# Density-matrix ranks in CASPT2 and NEVPT2 for a Cu₂O₂ core with a 3d double shell

## Problem

I model an oxidised site on a copper interconnect line by a neutral Cu₂O₂ core in a singlet state. I assume formal occupations of 9 3d electrons per Cu and 6 2p electrons per O, so that $N$ = 30 electrons are active. The single-shell active space holds five 3d orbitals per Cu and three 2p orbitals per O, which makes $n$ = 16 spatial orbitals. The double-shell space adds five correlating 3d′ orbitals per Cu, which makes $n$ = 26.

I assume $\beta$ = 8 B (bytes) per stored number and a budget of 256 GB for the density arrays, with 1 GB = $10^9$ B. The second-order energy is wanted for one state, without level shifts, and with an independent amplitude for each internally contracted function.

1. What is the highest rank of reduced density matrix (RDM) in the metric and in the right-hand side of the first-order equations?
2. What do the zeroth-order matrices of CASPT2 and NEVPT2 need in addition?
3. How much memory do the density arrays take in the two active spaces, and what is the largest $n$ within the budget?

## Solution

### Conventions and a counting rule

I use real orthonormal spin orbitals, with $i$ inactive, $a$ virtual, $t,u,v,x,y,z$ active and $p,q,r,s$ general. The Hamiltonian $H$ is spin-free, with one-electron integrals $h_{pq}$ and antisymmetrised two-electron integrals $\langle pq\|rs\rangle$. The reference $|0\rangle$ is real and normalised, with the inactive orbitals filled and the virtual ones empty. Angle brackets around an operator denote its expectation value in $|0\rangle$.

I take as a premise that $H_A|0\rangle=E_A|0\rangle$ for the active Hamiltonian

$$H_A=\sum_{tu}\tilde h_{tu}\,c_t^\dagger c_u+\frac14\sum_{tuxy}\langle tu\|xy\rangle\,c_t^\dagger c_u^\dagger c_yc_x,\qquad \tilde h_{tu}=h_{tu}+\sum_i\langle ti\|ui\rangle. \tag{1}$$

The active RDM of rank $m$ is

$$\gamma^{(m)}_{t_1\dots t_m;\,u_1\dots u_m}=\langle c_{t_1}^\dagger\cdots c_{t_m}^\dagger\,c_{u_m}\cdots c_{u_1}\rangle,\qquad \gamma^{(0)}=1. \tag{2}$$

Because $N$ is fixed, a string of active operators has zero expectation value unless it holds equally many creators and annihilators. If it holds $m$ of each, I move the creators to the left with $c_tc_u^\dagger=\delta_{tu}-c_u^\dagger c_t$. Each exchange gives one term of the same length and one that is shorter by two operators. This yields my counting rule: **a string of $2m$ active operators gives one element of $\gamma^{(m)}$, with coefficient $\pm1$, plus RDMs of lower rank.**

### Step 1: classes, metric and right-hand side

The first-order space is spanned by $c_p^\dagger c_q^\dagger c_sc_r|0\rangle$, where $p,q$ are active or virtual, $r,s$ are inactive or active, and at least one index is not active. For $N\ge2$ it contains the single excitations, since summing over an active spectator index gives the active number operator. For example,

$$\sum_u c_a^\dagger c_u^\dagger c_uc_t|0\rangle=(N-1)\,c_a^\dagger c_t|0\rangle.$$

Up to a sign, each function is $|\Phi\rangle=YX|0\rangle$. Here $Y$ creates $N_h$ inactive holes and $N_p$ virtual particles, with its indices in a fixed order, and $X$ is a string of $k=4-N_h-N_p$ active operators. Both $N_h$ and $N_p$ run from 0 to 2, and the pair $(0,0)$ is excluded. This leaves eight classes, with $k\le3$:

| $k$ | $(N_h,N_p)$ | form of $X$, in the same order |
|---|---|---|
| 0 | (2,2) | $1$ |
| 1 | (2,1), (1,2) | $c_t^\dagger$, $c_t$ |
| 2 | (2,0), (0,2), (1,1) | $c_t^\dagger c_u^\dagger$, $c_tc_u$, $c_t^\dagger c_u$ |
| 3 | (1,0), (0,1) | $c_t^\dagger c_u^\dagger c_v$, $c_t^\dagger c_uc_v$ |

For a zeroth-order Hamiltonian $H_0$ with $H_0|0\rangle=E_0|0\rangle$, the amplitudes $C_\nu$ and the second-order energy follow from

$$\sum_\nu\langle\Phi_\mu|H_0-E_0|\Phi_\nu\rangle\,C_\nu=-V_\mu,\qquad E^{(2)}=\sum_\mu V_\mu C_\mu,\qquad V_\mu=\langle\Phi_\mu|H|0\rangle. \tag{3}$$

I solve these equations after removing the null vectors of the metric. Different patterns of holes and particles are orthogonal, so the metric is

$$\langle\Phi|\Phi'\rangle=\delta_{YY'}\,S_{XX'},\qquad S_{XX'}=\langle X^\dagger X'\rangle. \tag{4}$$

The string $X^\dagger X'$ has $2k$ operators, so a class with $k$ active indices needs RDMs up to rank $k$. For class (0,1), with $X=c_t^\dagger c_uc_v$ and $X'=c_{t'}^\dagger c_{u'}c_{v'}$, one exchange gives

$$S_{XX'}=\delta_{tt'}\,\gamma^{(2)}_{vu;\,v'u'}-\gamma^{(3)}_{vut';\,v'u't}. \tag{5}$$

A term of $H$ that contributes to $V_\mu$ spends at least $N_h+N_p$ of its at most four operators on producing the pattern $Y$. At most $k$ active operators remain, and $X^\dagger$ brings another $k$. The right-hand side therefore has rank at most $k$ as well. The metric and the right-hand side both stop at the 3-RDM.

### Step 2: CASPT2

The Fock operator is

$$F=\sum_{pq}f_{pq}\,c_p^\dagger c_q,\qquad f_{pq}=h_{pq}+\sum_{rs}\langle pr\|qs\rangle\langle c_r^\dagger c_s\rangle.$$

I call its active part $F_A$. I choose the inactive and virtual orbitals so that their blocks of $f$ are diagonal, with eigenvalues $\varepsilon_i$ and $\varepsilon_a$. The symbol $\Delta_Y$ stands for the sum of the $\varepsilon_a$ in $Y$ minus the sum of the $\varepsilon_i$ in $Y$.

In CASPT2, $H_0$ is $F$ with the couplings between $|0\rangle$, the first-order space and the remaining space removed, and $E_0=\langle F\rangle$. Within a class,

$$\langle\Phi|F-E_0|\Phi'\rangle=\delta_{YY'}\left[(\Delta_Y-\langle F_A\rangle)\,S_{XX'}+\langle X^\dagger F_AX'\rangle\right]. \tag{6}$$

The last string has $2k+2$ operators, so its rank is $k+1$. Different classes are coupled by $f_{it}$, $f_{ta}$ and $f_{ia}$, whose terms carry at most one active operator. Such strings have at most $3+1+3=7$ active operators. A nonzero expectation value needs an even number, so these couplings stop at rank 3.

Rank 4 thus arises in the two classes with $k=3$. In the term of full length, the indices of $F_A$ are still summed against $f_{xy}$, so the 4-RDM enters through

$$G_{tuv;\,t'u'v'}=\sum_{xy}f_{xy}\,\gamma^{(4)}_{tuvx;\,t'u'v'y}=\langle c_t^\dagger c_u^\dagger c_v^\dagger\,F_A\,c_{v'}c_{u'}c_{t'}\rangle. \tag{7}$$

For class (0,1), normal ordering of $c_tF_Ac_{t'}^\dagger$ gives the whole expression:

$$\begin{aligned}\langle X^\dagger F_AX'\rangle={}&f_{tt'}\gamma^{(2)}_{vu;\,v'u'}-\sum_yf_{ty}\gamma^{(3)}_{vut';\,v'u'y}-\sum_xf_{xt'}\gamma^{(3)}_{vux;\,v'u't}\\&+\delta_{tt'}\sum_{xy}f_{xy}\gamma^{(3)}_{vux;\,v'u'y}-G_{vut';\,v'u't}.\end{aligned} \tag{8}$$

The array $G$ has six free indices, like the 3-RDM. I can also obtain it without forming $\gamma^{(4)}$. Moving $F_A$ to the right in (7) with $[c_t,F_A]=\sum_yf_{ty}c_y$ gives

$$\begin{aligned}G_{tuv;\,t'u'v'}={}&\langle0|c_t^\dagger c_u^\dagger c_v^\dagger c_{v'}c_{u'}c_{t'}\,F_A|0\rangle\\&-\sum_y\left(f_{t'y}\gamma^{(3)}_{tuv;\,yu'v'}+f_{u'y}\gamma^{(3)}_{tuv;\,t'yv'}+f_{v'y}\gamma^{(3)}_{tuv;\,t'u'y}\right).\end{aligned} \tag{9}$$

The first term is a transition 3-RDM between $|0\rangle$ and the single vector $F_A|0\rangle$.

### Step 3: NEVPT2

Here $H_0$ is the Dyall Hamiltonian. With $\hat n_p=c_p^\dagger c_p$, and leaving out a constant that cancels in $H_0-E_0$, it reads

$$H_D=\sum_i\varepsilon_i\hat n_i+\sum_a\varepsilon_a\hat n_a+H_A,\qquad E_0=\sum_i\varepsilon_i+E_A.$$

It conserves every inactive and virtual occupation, so it does not couple different $Y$. Direct evaluation of its matrix leads to $\langle X^\dagger H_AX'\rangle$, with up to $2k+4$ operators. The apparent rank is $k+2$, which means the 5-RDM for $k=3$.

The reference is an eigenvector of $H_D$, so I can replace $E_0|0\rangle$ by $H_D|0\rangle$. The terms of $H_A$ have even length and commute with $Y$, which gives

$$(H_D-E_0)\,YX'|0\rangle=[H_D,YX']\,|0\rangle=Y\left(\Delta_YX'+[H_A,X']\right)|0\rangle.$$

The matrix in (3) becomes

$$\langle\Phi|H_D-E_0|\Phi'\rangle=\delta_{YY'}\left[\Delta_YS_{XX'}+\langle X^\dagger[H_A,X']\rangle\right]. \tag{10}$$

From (1) and the antisymmetry of the integrals,

$$[H_A,c_v]=-\sum_y\tilde h_{vy}\,c_y-\frac12\sum_{xyz}\langle vx\|yz\rangle\,c_x^\dagger c_zc_y, \tag{11}$$

and $[H_A,c_v^\dagger]=-[H_A,c_v]^\dagger$. By the product rule, $[H_A,X']$ is a sum of terms in which one operator of $X'$ is replaced by at most three. Its strings have at most $k+2$ operators, against $k+4$ in $H_AX'$. The expectation value in (10) therefore has at most $2k+2$ operators and rank $k+1$. **For $k=3$ the apparent 5-RDM is lowered to the 4-RDM.**

The role of the eigenvector premise shows in the identity

$$\langle X^\dagger(H_A-E_A)X'\rangle=\langle X^\dagger[H_A,X']\rangle+\langle X^\dagger X'(H_A-E_A)\rangle.$$

The last term contains all of the rank-$(k+2)$ contribution, and the premise makes it vanish. The premise does not make $|0\rangle$ an eigenvector of $F_A$, so the corresponding term stays in CASPT2. It supplies the transition 3-RDM in (9).

### Step 4: the bounds are reached

Counting gives upper bounds, so I check that the leading terms survive. I label five active spin orbitals 1 to 5 and take $X=X'=c_1^\dagger c_2c_3$. From $F_A$ I keep $f_{44}\hat n_4$. From $H_A$ I keep $H'=U\hat n_4\hat n_5+W\hat n_1\hat n_4$, where $U$ and $W$ are interaction energies. Since $X$ needs orbital 1 empty and then fills it,

$$\begin{aligned}X^\dagger X&=(1-\hat n_1)\hat n_2\hat n_3,\\X^\dagger f_{44}\hat n_4X&=f_{44}(1-\hat n_1)\hat n_2\hat n_3\hat n_4,\\X^\dagger H'X&=(1-\hat n_1)\hat n_2\hat n_3\,(U\hat n_4\hat n_5+W\hat n_4),\\X^\dagger[H',X]&=W(1-\hat n_1)\hat n_2\hat n_3\hat n_4.\end{aligned}$$

The expectation value of $m$ distinct number operators is a diagonal element of $\gamma^{(m)}$, so the four lines have ranks 3, 4, 5 and 4. The term in $U$ shares no orbital with $X$ and cancels in the commutator. The term in $W$ shares one orbital and remains at rank 4.

### Step 5: from ranks to bytes

From here on, orbital indices are spatial and $\sigma$ labels spin. For a singlet reference and spin-free operators, the first-order function is a singlet. It is spanned by the functions $E_{pq}E_{rs}|0\rangle$, with $E_{pq}=\sum_\sigma c_{p\sigma}^\dagger c_{q\sigma}$.

In a product of such operators, each creator shares a summed spin label with one annihilator. A Kronecker delta from reordering either merges two such pairs or closes one pair into a factor 2. The pairing survives, so the ranks found above hold for the spin-summed RDMs

$$\Gamma^{(m)}_{t_1\dots t_m;\,u_1\dots u_m}=\sum_{\sigma_1\dots\sigma_m}\gamma^{(m)}_{t_1\sigma_1\dots t_m\sigma_m;\;u_1\sigma_1\dots u_m\sigma_m}.$$

A full array $\Gamma^{(m)}$ takes $\beta n^{2m}$, and the spin-summed $G$ takes $\beta n^6$. For NEVPT2 I count the case in which $\Gamma^{(4)}$ is stored before it is contracted with the integrals in (11). That array takes $\beta n^8$, although the resulting matrix in (10) has six active indices.

I can pack $\Gamma^{(4)}$ with two symmetries. It is unchanged by the 24 permutations of its four index pairs $(t_j,u_j)$ and, for a real state, by the transposition of all pairs at once. By Burnside's lemma, the number of elements to keep is the mean number of index tuples fixed by these 48 operations.

The cycle types of the permutations are $(1,1,1,1)$, $(2,1,1)$, $(2,2)$, $(3,1)$ and $(4)$, and they occur 1, 6, 3, 8 and 6 times. Without transposition, each cycle leaves $n^2$ choices. With transposition, a cycle of odd length leaves $n$ choices and one of even length leaves $n^2$. The packed length is therefore

$$P(n)=\frac{(n^8+6n^6+11n^4+6n^2)+(10n^4+14n^2)}{48}=\frac{n^8+6n^6+21n^4+20n^2}{48}. \tag{12}$$

With all other arrays unpacked, the totals are

$$\begin{aligned}M_{\text{CASPT2}}&=\beta\,(n^2+n^4+2n^6),\\M_{\text{NEVPT2}}&=\beta\,(n^2+n^4+n^6+n^8),\\M_{\text{packed}}&=\beta\,(n^2+n^4+n^6+P(n)),\\M_{\text{direct}}&=M_{\text{NEVPT2}}+\beta n^{10}.\end{aligned} \tag{13}$$

The last line is NEVPT2 evaluated without the commutator.

### Step 6: numbers for the Cu₂O₂ core

In the double-shell space the 4-RDM has $n^8$ = 2.09 × 10¹¹ elements. At 8 B each, they take 1670 GB. Packing leaves $P(n)$ = 4.39 × 10⁹ elements, or 35.1 GB, a reduction by a factor of 47.6. The single arrays compare as follows.

| Array | Single shell (GB) | Double shell (GB) | Ratio |
|---|---|---|---|
| $\Gamma^{(3)}$ or $G$ | 0.134 | 2.47 | 18.4 |
| $\Gamma^{(4)}$, full | 34.4 | 1670 | 48.6 |
| $\Gamma^{(4)}$, packed | 0.733 | 35.1 | 47.9 |
| $\Gamma^{(5)}$, full | 8800 | 1.13 × 10⁶ | 128 |

Each total in (13) increases with $n$. I find the largest admissible $n$ by setting the total equal to 256 GB and rounding the root down.

The full NEVPT2 total crosses the budget between the single shell ($n$ = 16) and the double shell ($n$ = 26), while the direct total crosses it before both, and the packed and CASPT2 totals only beyond both. The figure shows these four totals against $n$ on a logarithmic memory scale, with $\beta$ = 8 B per stored number.

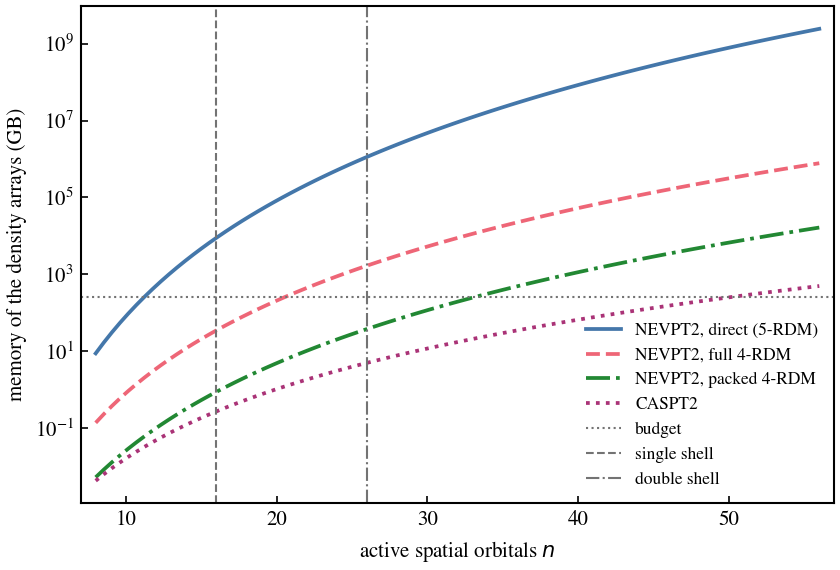

| Total | Single shell (GB) | Double shell (GB) | Largest $n$ |
|---|---|---|---|
| $M_{\text{CASPT2}}$ | 0.269 | 4.95 | 50 |
| $M_{\text{NEVPT2}}$ | 34.5 | 1670 | 20 |
| $M_{\text{packed}}$ | 0.868 | 37.6 | 33 |
| $M_{\text{direct}}$ | 8830 | 1.13 × 10⁶ | 11 |

These totals cover the density arrays and leave out the reference vector. A full determinant expansion with $N/2$ electrons of each spin has $\binom{n}{N/2}^2$ coefficients. For the double shell that is 5.97 × 10¹³ coefficients, or 4.78 × 10⁵ GB, which by itself exceeds the budget.

## Answer

1. A class with $k$ active indices needs RDMs up to rank $k$ in its metric and right-hand side, so the highest is the 3-RDM.
2. CASPT2 needs in addition the 4-RDM contracted with the active Fock matrix, which is the six-index array $G$. In NEVPT2 the commutator lowers the apparent 5-RDM to the 4-RDM, with $n^8$ elements as a full array. For the double shell this shrinks the largest array by a factor $n^2$ = 676.
3. For the double-shell model, the CASPT2 density arrays take 4.95 GB and fit the budget. The full NEVPT2 arrays fit for the single shell, at 34.5 GB, but not for the double shell, at 1670 GB. Packing the 4-RDM brings the double-shell total down to 37.6 GB, which fits. Storing the full 5-RDM exceeds the budget in both active spaces.